# Low-temperature semi-grand potential and the mutual solubility of MgO and CaO

**The result.** For a lattice of $N$ exchange sites near one ground state,

$$\phi(T,\mu)=e_0-\mu x_0-\frac{kT}{N}\sum_s e^{-g_s/kT}+\text{higher terms},\qquad g_s=\Delta E_s-\mu\,\Delta n_s .$$

The sum runs over all single-site flips $s$. Equal $\phi$ in two phases fixes $\mu$, and $x=-\partial\phi/\partial\mu$ then gives each solubility limit. For a miscibility gap with nearest-neighbour coupling $J$ the limit is $x=e^{-2z|J|/kT}$.

## Comments on the symbols

**1. "Sites".** The setting is a model (Mg,Ca)O dielectric film, treated as bulk: surfaces, interfaces and substrate strain are left out. Both oxides are listed as rock salt (MgO: Miglio 2020; CaO: Speziale 2006), so the cations occupy a face-centred cubic sublattice with $z=12$ nearest cation neighbours. Each of the $N$ cation sites holds Mg ($n_i=0$) or Ca ($n_i=1$). The oxygen sublattice is full, and there are no vacancies. The Ca fraction of the cations is $x=\sum_i n_i/N$.

**2. "$e_0$" and "$x_0$".** Both are per site: $e_0=E_0/N$, where $E_0$ is the total energy of the ground state. In contrast, $\Delta E_s$ is the change of the total energy $E$ when one site flips, and $\Delta n_s=\pm1$ is the change of $\sum_i n_i$. Energies are counted from the unmixed oxides, so pure MgO and pure CaO both have $e_0=0$. Until comment 16, $E$ does not depend on temperature. Pressure is zero.

**3. "$\mu$".** It is the exchange potential $\mu_{\rm CaO}-\mu_{\rm MgO}$, with the pure-oxide energies subtracted. The controlled variables are $T$, $N$ and $\mu$. With $\beta=1/kT$,

$$\Xi=\sum_{\{n\}}e^{-\beta(E-\mu\sum_i n_i)},\qquad \phi=-\frac{kT}{N}\ln\Xi,\qquad x=-\left(\frac{\partial\phi}{\partial\mu}\right)_T .$$

**4. "$J$".** Let $s_i=2n_i-1=\pm1$ and

$$E=J\sum_{\langle ij\rangle}(1-s_is_j),\qquad J>0,$$

with each neighbour pair counted once. An unlike pair costs $2J$. A lone Ca in MgO has $z$ unlike pairs, so $\Delta E_s=2zJ$; a lone Mg in CaO costs the same. Since

$$1-s_is_j=2(n_i+n_j-2n_in_j),$$

the coefficient of $n_in_j$ is $V=-4J$. The exponent $2zJ$ therefore reads $z|V|/2$ in occupation variables, and $zw$ if $w$ denotes the cost of an unlike pair. Using $V$ in place of $J$ would multiply the exponent by four.

**5. "Ground state".** At zero temperature $\phi$ is $0$ for MgO and $-\mu$ for CaO. MgO is stable for $\mu<0$ and CaO for $\mu>0$. The expansion around either one requires $g_s>0$ for each flip. For Ca in MgO, $g_s=2zJ-\mu$; for Mg in CaO, $g_s=2zJ+\mu$. Both are positive at the crossing $\mu=0$.

## First derivation: the logarithm of the partition sum

**6. Factor out the ground state.** Label a configuration by the set $S$ of sites at which it differs from the ground state. Let $G(S)$ be its excess of $E-\mu\sum_i n_i$. Then

$$\Xi=e^{-\beta N(e_0-\mu x_0)}Z,\qquad Z=\sum_S e^{-\beta G(S)},\qquad G(\varnothing)=0,\quad G(\{s\})=g_s .$$

**7. Why $Z$ itself cannot be cut after one flip.** Write $y_s=e^{-\beta g_s}$. The one-flip part of $Z$ is $\sum_s y_s$, which grows with $N$. For an assumed $N=$ 10⁶ sites, with the parameters of comment 14 at 1200 K, it equals 947, while the ground state contributes 1. The small quantity is the density of flips, so the expansion has to be made in $\ln Z$.

**8. Cancel the powers of $N$.** For two flips define the interaction $v_{st}=G(\{s,t\})-g_s-g_t$ and $f_{st}=e^{-\beta v_{st}}-1$. To second order in the $y$'s,

$$Z=1+\sum_s y_s+\sum_{s<t}y_sy_t(1+f_{st})+\dots$$

With $\ln(1+\epsilon)=\epsilon-\epsilon^2/2+\dots$ and

$$\tfrac12\Big(\sum_s y_s\Big)^2=\tfrac12\sum_s y_s^2+\sum_{s<t}y_sy_t,$$

the product terms without interaction cancel:

$$\ln Z=\sum_s y_s+\sum_{s<t}y_sy_tf_{st}-\tfrac12\sum_s y_s^2+\dots$$

For short-range interactions $f_{st}$ vanishes at large separation, so each remaining sum is proportional to $N$. The linked-cluster theorem extends this cancellation to all orders.

**9. Finish.** Insert $\ln Z$ in the definition of $\phi$:

$$\phi=e_0-\mu x_0-\frac{kT}{N}\sum_s e^{-\beta g_s}+\dots$$

This is the stated result. The minus sign means that the freedom to flip lowers $\phi$, whichever way $\Delta n_s$ points.

**10. The next term, for the pair model.** In MgO all $y_s$ equal $y=e^{-\beta(2zJ-\mu)}$. Two neighbouring Ca share a like pair, so $v_{st}=-4J$. With $W=e^{4\beta J}$ and $z/2$ neighbour pairs per site,

$$\frac{\ln Z}{N}=y+y^2\left[\frac z2(W-1)-\frac12\right]+\dots,\qquad x=y+y^2\,[z(W-1)-1]+\dots$$

The second formula follows from $\partial y/\partial\mu=\beta y$.

A chain, $z=2$, tests the bracket. Its partition sum per site is the larger eigenvalue $\lambda$ of

$$\begin{pmatrix}1&\sqrt y\\ \sqrt y&yW\end{pmatrix},\qquad \lambda=\tfrac12\left[1+yW+\sqrt{(1-yW)^2+4y}\,\right].$$

Expansion at fixed $W$ gives $\ln\lambda=y+y^2(W-\tfrac32)+\dots$, in agreement with the bracket at $z=2$.

## Second derivation: flip populations and an integral over temperature

**11. Populations from probability ratios.** This route does not evaluate the partition sum. Take two configurations that differ at site $s$ and otherwise agree with the ground state near $s$. In equilibrium their probabilities have the ratio $e^{-\beta g_s}$. Let the density of flips vanish as $T\to0$, and let almost all flips be isolated. Then to leading order site $s$ is flipped with probability

$$p_s=\frac{e^{-\beta g_s}}{1+e^{-\beta g_s}}\simeq e^{-\beta g_s}.$$

Isolated flips add their costs. The mean of $(E-\mu\sum_i n_i)/N$ is therefore

$$u=e_0-\mu x_0+\frac1N\sum_s g_s\,e^{-\beta g_s}+\dots$$

**12. From energy to potential.** Let $\eta$ be the entropy per site. From $\phi=u-T\eta$ and $d\phi=-\eta\,dT-x\,d\mu$ follows the Gibbs–Helmholtz relation

$$\left(\frac{\partial(\beta\phi)}{\partial\beta}\right)_\mu=u .$$

Define $D(\beta)=\beta(\phi-e_0+\mu x_0)$. Since $D=\beta(u-e_0+\mu x_0)-\eta/k$, it vanishes as $\beta\to\infty$: the first part decays exponentially, and the entropy per site goes to zero for a non-degenerate ground state. Integration from $\beta$ to infinity gives

$$D(\beta)=-\frac1N\sum_s\int_\beta^\infty g_s\,e^{-\beta' g_s}\,d\beta'=-\frac1N\sum_s e^{-\beta g_s}.$$

Division by $\beta$ returns the stated result. The factor $g_s$ in the energy has disappeared: the energy carries $g_s e^{-\beta g_s}$, whereas the potential carries $kT e^{-\beta g_s}$.

## What each route assumes

| | Partition sum | Populations and integral |
|---|---|---|
| Interactions | short-ranged, so that $f_{st}$ vanishes at large separation | short-ranged, so that distant flips add their costs |
| Small quantity | each $y_s$; the linked-cluster series converges | density of flips; isolated flips dominate the excess energy |
| Ground state | one state is factored out | entropy per site vanishes at $T\to0$ |
| Path | a single temperature suffices | the same phase persists from $T$ down to zero at fixed $\mu$ |
| Thermodynamic input | definition of $\phi$ through $\Xi$ | equilibrium probability ratios and Gibbs–Helmholtz |

Both routes also assume $g_s>0$, a fixed lattice with no vacancies, and equilibrium exchange of cations. The first supplies the second-order bracket in the same calculation. The second needs the excess energy at fixed $\mu$ at all lower temperatures.

## Comments on equating the potentials

**13. Why equal $\phi$ marks coexistence.** Near the crossing, the configurations close to MgO contribute $e^{-\beta N\phi_M}$ and those close to CaO contribute $e^{-\beta N\phi_C}$. If these two families dominate $\Xi$, then as $N\to\infty$ the potential tends to the smaller of $\phi_M$ and $\phi_C$. The stable phase changes where they are equal. To first order in the pair model,

$$\phi_M=-kT\,e^{-\beta(2zJ-\mu)},\qquad \phi_C=-\mu-kT\,e^{-\beta(2zJ+\mu)}.$$

They agree at $\mu=0$. Higher terms leave this crossing in place, because exchanging Mg and Ca while reversing $\mu$ maps one phase on the other. Differentiation of $\phi_M$ at $\mu=0$ gives

$$x_{\rm Ca\ in\ MgO}=e^{-2zJ/kT},$$

and $1-x$ on the CaO side has the same value.

**14. Numbers for the model film.** Take an assumed coupling $J=$ 30 meV. The cost of one flip is then 0.720 eV. The last column is the leading relative correction to $x$ from neighbouring Ca pairs, $zyW=z\,e^{-(2z-4)J/kT}$.

| $T$ (K) | $x=e^{-2zJ/kT}$ | pair correction (%) |
|---|---|---|
| 800 | 2.91 × 10⁻⁵ | 0.199 |
| 1000 | 2.35 × 10⁻⁴ | 1.14 |
| 1200 | 9.47 × 10⁻⁴ | 3.62 |

The formula can be inverted. A film with Ca fraction 10⁻⁴ reaches the solubility limit of this model at

$$T=\frac{2zJ}{k\ln(1/x)},$$

which is 907 K. Below that temperature, equilibrium consists of two phases. These values belong to the model with its assumed $J$.

**15. Why larger clusters come later.** On the cation sublattice, nearest-neighbour bonds run along six directions. Take any finite set of at least two flipped sites. All of its sites can lie on one common line for at most one of these directions; for each of the other five, the set occupies at least two parallel lines. Every occupied line has at least two unlike bonds, one at each end of the set. The number of unlike bonds is therefore at least

$$2(1+5\cdot2)=2z-2 .$$

At $\mu=0$ such a set costs at least $(4z-4)J$, and a neighbouring pair attains this bound. Products of Boltzmann factors of two or more sets carry at least $4zJ$. With $2zJ$ for a single flip, the first omitted term in $\phi$ is thus $-kT(z/2)e^{-(4z-4)J/kT}$.

The chain lacks this separation. A block of flipped sites there has two unlike bonds whatever its length, so at $\mu=0$ blocks of all lengths cost $4J$. Then $yW=1$, and cutting the series after single flips is unjustified.

**16. Where a prefactor can come from.** In the pair model the slope of $\ln x$ against $1/T$ is $-2zJ/k$ and the prefactor is 1. Now let a flip also change the vibrational entropy by a constant $\sigma$, counted from the pure oxides. The cost becomes $g_s=\epsilon-T\sigma$ at $\mu=0$, and

$$x=e^{\sigma/k}\,e^{-\epsilon/kT}.$$

The first derivation holds at fixed $T$ with this $g_s$. In the second, the energy per flip is $\partial(\beta g_s)/\partial\beta=\epsilon$, and the integral of $\epsilon\,e^{\sigma/k-\beta'\epsilon}$ from $\beta$ to infinity again gives $e^{-\beta g_s}$. The Arrhenius slope measures $\epsilon$, and the intercept measures $\sigma$.

**17. A check on a plane.** For the same pair energy on a square lattice, $z=4$, Yang's formula for the spontaneous magnetisation below the critical temperature gives

$$x=\tfrac12\left\{1-\left[1-\sinh^{-4}(2J/kT)\right]^{1/8}\right\}.$$

With $q=e^{-4J/kT}$ its expansion begins $x=q^2+4q^3+\dots$. The first term is $e^{-2zJ/kT}$. The second is the pair correction $zy^2W$ of comment 10. Yang's formula thus confirms both the factor 2 in the exponent and the count of neighbours.

The expansion of Yang's formula in $q$ is compared here with the full expression for the square lattice, $z=4$, at temperatures below the critical one. On cooling, the three curves draw together. On heating, the single-flip term falls below Yang's result first; the pair correction follows it further before it too falls short.

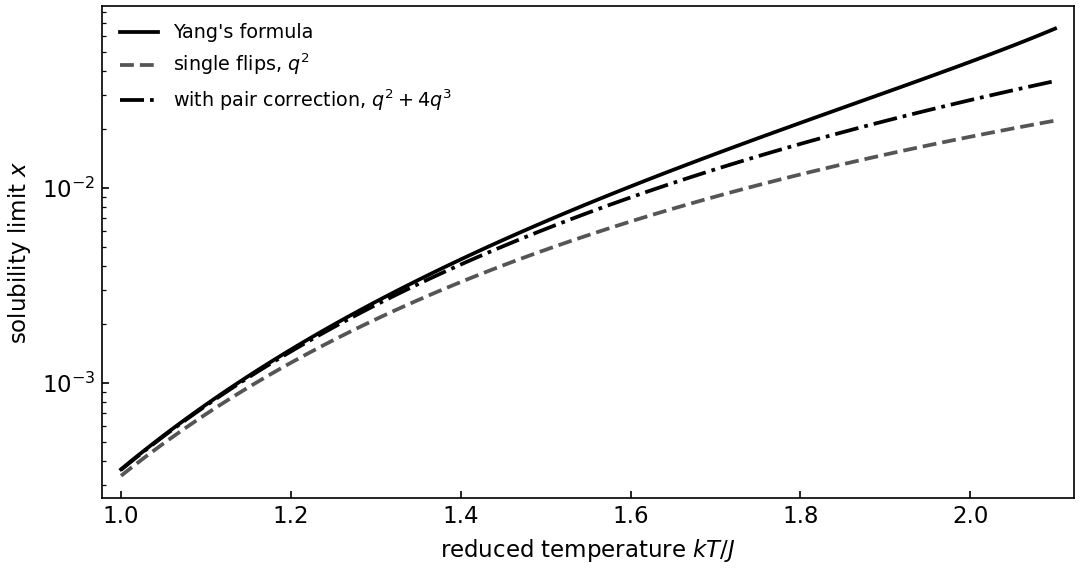

## Comments on unequal limits and compounds

**18. Pair energies give equal limits; triangles need not.** Let each nearest-neighbour triangle of cations cost $t_1$ if it holds one Ca and $t_2$ if it holds two, with $t_1,t_2>0$ and zero cost for a pure triangle. Pure MgO and pure CaO are then ground states at $\mu=0$. Each site belongs to $2z$ triangles, so the flip costs are

$$a=2z\,t_1\ \ (\text{Ca in MgO}),\qquad b=2z\,t_2\ \ (\text{Mg in CaO}).$$

The pair model is the case $t_1=t_2=J$. Equality of the first-order potentials now reads

$$\mu=kT\left[e^{-\beta(a-\mu)}-e^{-\beta(b+\mu)}\right]\simeq kT\left(e^{-\beta a}-e^{-\beta b}\right).$$

The shift of $\mu/kT$ is exponentially small and changes the solubilities at higher order. To leading order,

$$x_{\rm Ca\ in\ MgO}=e^{-a/kT},\qquad x_{\rm Mg\ in\ CaO}=e^{-b/kT}.$$

With assumed costs $t_1=$ 34 meV and $t_2=$ 27 meV, these are 3.74 × 10⁻⁴ and 0.00190 at 1200 K. The root of the first-order equality is $\mu=$ −0.158 meV.

Single flips still come first here. A mixed triangle has two unlike bonds, and each bond belongs to four triangles, so the number of mixed triangles is twice the number of unlike bonds. By comment 15, a larger set costs at least $(4z-4)\min(t_1,t_2)$, which exceeds both $a$ and $b$ for the assumed values.

**19. Solubility and the convex hull.** Near MgO, put $x=e^{-\beta(a-\mu)}$. Then $\mu=a+kT\ln x$ and $\phi=-kTx$, so the free energy per site is

$$f=\phi+\mu x=ax+kT(x\ln x-x).$$

Its slope is $\mu$, and the tangent at $x$ meets the axis $x=0$ at $\phi$. Equal $\mu$ and equal $\phi$ in two phases therefore mean one common tangent. As $x\to0$ the slope tends to $-\infty$ for $T>0$, so within this free energy the limit stays above zero for any finite $a$. At $T=0$ the common tangents become the segments of the convex hull of ground-state energies.

**20. Off-stoichiometry of a compound.** Consider a separate model with cations A and B, where $x$ is the B fraction. Its pure ends have zero energy, and an ordered compound at $x_0=\tfrac12$ has energy $-\delta$ per site, $\delta>0$. Let B on an A site cost $d_+$ and A on a B site cost $d_-$. Half the sites allow each flip, hence

$$\phi_\gamma=-\delta-\frac\mu2-\frac{kT}2\left[e^{-\beta(d_+-\mu)}+e^{-\beta(d_-+\mu)}\right],$$

$$x_\gamma=\frac12+\frac12\left[e^{-\beta(d_+-\mu)}-e^{-\beta(d_-+\mu)}\right].$$

Leading-order equality with pure A, $-\delta-\mu/2=0$, gives $\mu=-2\delta$. Equality with pure B, $-\delta-\mu/2=-\mu$, gives $\mu=2\delta$. These are the two hull slopes. Inserted in $x_\gamma$, they give the A-rich and B-rich limits of the compound, provided $d_\pm>2\delta$.

For assumed values $\delta=$ 50 meV and $d_+=d_-=$ 600 meV, the B-rich limit at 1200 K lies 0.00340 above $x=\tfrac12$, and by symmetry the A-rich limit lies equally far below.

The compound also changes the terminal solubility. If B in pure A costs $a$, its limit in contact with the compound is $e^{-(a+2\delta)/kT}$. This is smaller by the factor $e^{-2\delta/kT}$ than the limit $e^{-a/kT}$ obtained from contact with pure B. A solubility limit thus belongs to a pair of phases: the flip energy comes from the host, and $\mu$ from the equality of the two phases' potentials.